RESET NOISE IN SWITCHED-CAPACITOR DISPLACEMENT READOUT

QUESTION

The proof mass of a bulk micromachined seismometer forms the middle plate between two fixed electrodes. A reset switch grounds the middle plate and then opens. The two electrodes are stepped in opposite directions, and the voltage of the middle plate is read once.

(a) Find the voltage of the middle plate after the step.
(b) Convert this voltage into a displacement reading.
(c) Find the variance of the charge left by the switch, for a switch resistance that may vary in time.
(d) Confirm the variance from the noise spectrum of a constant resistance.
(e) Derive the rms displacement error per sample.
(f) Find the error of the mean of N successive samples.
(g) Evaluate the results for C₀ = 20 pF.

PREMISES AND CONVENTIONS

P1. At rest each electrode faces the mass across a gap g with capacitance C₀. The displacement x is positive towards electrode 1, and |x| < g. With parallel plates and no fringing field,

C₁ = C₀/(1 − x/g),  C₂ = C₀/(1 + x/g).

P2. The middle plate, its wiring and the amplifier input form the sense node. A fixed capacitance C_p joins this node to ground. The total node capacitance is C_t = C₁ + C₂ + C_p.

P3. During reset both electrodes are held at 0 V by ideal sources. After the switch has opened, electrode 1 goes to +V and electrode 2 to −V. Thus V is the step of each electrode, and the voltage between the electrodes changes by twice V.

P4. The position x is fixed throughout the samples considered. The amplifier adds no noise, and the open node does not leak.

P5. While it conducts, the switch is an ohmic resistance R(t) at temperature T with classical white Johnson noise. Its control signal sets R(t) but injects no charge. Before the first sample the switch has conducted long enough for the node to forget its initial charge.

Angle brackets denote averages over many repetitions of the experiment, and σ² denotes a variance.

SOLUTION

(a) Voltage after the step

Let q be the charge on the sense node at the moment the switch stops conducting. The node is then isolated, so q is conserved. After the step, the charges on the three capacitor plates belonging to the node add up to

q = C₁(v − V) + C₂(v + V) + C_p v,

where v is the node voltage. Collecting the terms in v gives

q = C_t v − (C₁ − C₂)V,

and therefore

v = [q + (C₁ − C₂)V]/C_t.  (1)

The frozen charge q adds directly to the signal charge (C₁ − C₂)V.

(b) Displacement reading

From P1,

C₁ − C₂ = 2C₀(x/g)/(1 − x²/g²),
C₁ + C₂ = 2C₀/(1 − x²/g²).

To first order in x/g the difference is 2C₀x/g, while the sum keeps its rest value 2C₀. In this order C_t = 2C₀ + C_p, and equation (1) becomes

v = [q + 2C₀V x/g]/C_t.  (2)

Without frozen charge, the voltage per unit displacement is 2C₀V/(gC_t). Dividing the measured voltage by this factor defines the displacement reading

X = gC_t v/(2C₀V).

Inserting equation (2) gives

X = x + gq/(2C₀V).  (3)

The second term is the reading error. Its size is set by the statistics of q.

(c) Charge left by the switch

During reset the electrodes are at 0 V, so the node voltage is q/C_t. The current q/(RC_t) leaves through the switch, and the Johnson noise adds a current i(t):

dq/dt = −q/[R(t)C_t] + i(t).  (4)

By Nyquist's theorem the one-sided spectral density of the noise current is 4k_BT/R. The two-sided density is half of this, 2k_BT/R. White noise of this density has the correlation

⟨i(t)i(t′)⟩ = [2k_BT/R(t)] δ(t − t′),  ⟨i(t)⟩ = 0.  (5)

Define the dimensionless conduction time

Λ(t) = ∫₀ᵗ ds/[R(s)C_t].

Multiplying equation (4) by exp(Λ) turns its left side and the relaxation term into a total derivative. Integration from 0 to t gives

q(t) = q(0) exp[−Λ(t)] + ∫₀ᵗ exp[−Λ(t) + Λ(s)] i(s) ds.  (6)

The charge q(0) was set before the noise in the integral acted, so the two terms are uncorrelated and their variances add. With equation (5), the delta function removes one of the two time integrals:

σ_q²(t) = σ_q²(0) exp[−2Λ(t)] + ∫₀ᵗ exp[−2Λ(t) + 2Λ(s)] [2k_BT/R(s)] ds.

Now change the variable from s to λ = Λ(s). Since dλ = ds/[R(s)C_t], the factor ds/R(s) equals C_t dλ. The resistance disappears from the integrand:

2k_BT C_t ∫₀^Λ exp[−2(Λ − λ)] dλ = k_BT C_t [1 − exp(−2Λ)].

Hence

σ_q²(t) = k_BT C_t + [σ_q²(0) − k_BT C_t] exp[−2Λ(t)].  (7)

For the first sample, P5 makes the exponential vanish. The mean charge vanishes too, because equation (6) gives ⟨q(t)⟩ = ⟨q(0)⟩ exp(−Λ). The charge present when conduction ends therefore has

⟨q⟩ = 0,  σ_q² = k_BT C_t.  (8)

The opening itself needs no separate treatment. Suppose the variance already equals k_BT C_t when the resistance begins to rise. The bracket in equation (7) is then zero, and it stays zero for every course of R(t) covered by P5. A slow opening and a fast opening freeze the same variance.

The same argument covers later resets. Before each of them the electrodes return to 0 V, while the isolated node keeps its charge. The reset thus starts with variance k_BT C_t and, by equation (7), ends with it, whatever its duration.

(d) Confirmation from the noise spectrum

Take a constant R and represent the Johnson noise by a voltage source in series with R, with one-sided density 4k_BTR. The resistor and C_t form a voltage divider whose squared transfer magnitude at frequency f is 1/[1 + (2πfRC_t)²]. The variance of the node voltage is

σ_v² = ∫₀^∞ 4k_BTR/[1 + (2πfRC_t)²] df.

Put y = 2πfRC_t, so that df = dy/(2πRC_t). The remaining integral of 1/(1 + y²) from 0 to ∞ is π/2, and

σ_v² = [4k_BTR/(2πRC_t)](π/2) = k_BT/C_t.

A larger resistance raises the noise density and lowers the bandwidth by the same factor. Since q = C_t v during reset, σ_q² = C_t²σ_v² = k_BT C_t, in agreement with equation (8).

(e) Displacement error per sample

By equation (3) the error is X − x = gq/(2C₀V). Its mean is zero by equation (8), and its rms value is the factor g/(2C₀V) times σ_q:

σ_x = g√(k_BT C_t)/(2C₀V),  C_t = 2C₀ + C_p.  (9)

This is the reset-noise limit per sample. It contains no switch resistance.

Units: √(k_BT C_t) has the unit √(J·F) = C, and C₀V also has the unit C. The quotient multiplying g is a pure number, so σ_x is a length.

Three consequences follow.

First, the convention for V matters. If V denoted the change of the voltage between the two electrodes, each electrode would move by V/2, and the right side of equation (9) would double.

Second, the fixed capacitance raises the error, because C_p enters C_t but not the signal charge. For C_p = 0 the result reduces to σ_x = (g/V)√[k_BT/(2C₀)], which is the lower bound for given g, V, T and C₀.

Third, the limit belongs to a single reading after the step. If the node were also read between the opening of the switch and the step, that reading would be q/C_t. Subtracting it from equation (1) leaves (C₁ − C₂)V/C_t, from which q has cancelled.

(f) Mean of N samples

Let every reset have the same conduction time Λ, taken from closing to complete opening, and write r = exp(−Λ), with 0 < r < 1. Equation (6) connects successive frozen charges:

qₙ₊₁ = r qₙ + ηₙ,

where ηₙ comes from the noise of the new reset and is uncorrelated with all earlier charges. Multiplying by qₙ and averaging gives the covariance r k_BT C_t. Repeating the step k times gives r^k k_BT C_t for charges k samples apart.

By equation (3) the displacement errors have the same correlations. The variance of their mean is 1/N² times the sum of all covariances. There are N terms with k = 0, and 2(N − k) ordered pairs for each separation k from 1 to N − 1. Hence

σ_mean² = (σ_x²/N²)(N + 2S_N),  S_N = Σ (N − k)r^k, summed over k = 1 … N − 1.

To evaluate S_N, write it as a sum of partial geometric sums. The power r^k occurs in the partial sums r + r² + … + r^m with m = k … N − 1, which is N − k times. Each partial sum equals r(1 − r^m)/(1 − r). Adding them for m = 1 … N − 1 gives

S_N = [r/(1 − r)] [N − 1 − (r − r^N)/(1 − r)]
  = [r/(1 − r)] [N − (1 − r^N)/(1 − r)].

Therefore

σ_mean² = (σ_x²/N) { (1 + r)/(1 − r) − 2r(1 − r^N)/[N(1 − r)²] }.  (10)

For r → 0 the braces tend to 1, and the error of the mean becomes σ_x/√N. For r > 0 and N > 1 all terms of S_N are positive, so the error of the mean exceeds σ_x/√N.

The switch resistance thus enters the mean through r, although it is absent from the error of each sample. If R is constant during a reset of duration t_r and the opening takes no time, then Λ = t_r/(RC_t) and

r = exp[−t_r/(RC_t)].  (11)

(g) Numerical illustration

The seismometer has C₀ = 20 pF and is held at x = 0. The conditions are T = 300 K, V = 1 V, a reset duration t_r = 1 µs and N = 100 samples. The model uses an assumed gap g = 5 µm, an assumed fixed capacitance C_p = 10 pF and an assumed constant switch resistance R = 10000 Ω.

Total capacitance:
C_t = 2C₀ + C_p = 50 pF.

Frozen charge, from equation (8):
σ_q = √(k_BT C_t) = 4.55 × 10⁻¹⁶ C, which corresponds to 2840 elementary charges.

Displacement error per sample, from equation (9):
σ_x = gσ_q/(2C₀V) = 56.9 pm.

Correlation of successive samples, from equation (11):
RC_t = 0.500 µs and r = 0.135.

Error of the mean of 100 samples, from equation (10):
σ_mean = 6.51 pm.

Uncorrelated samples would give σ_x/√N = 5.69 pm. These values are results of the model with the assumed g, C_p and R.

The reset duration t_r is varied in the plot of σ_mean from equation (10), with N = 100 and with C₀, T, V, g, C_p and R held at the values above. At the shortest resets shown, averaging hardly lowers the error below the single-sample value σ_x = 56.9 pm. Once t_r is several times RC_t, the error of the mean settles at the uncorrelated value σ_x/√N = 5.69 pm.

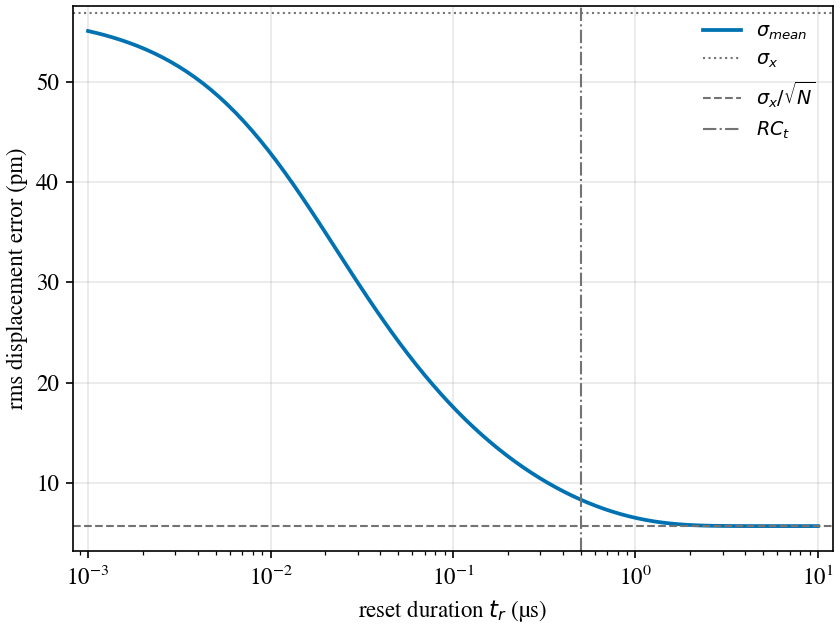

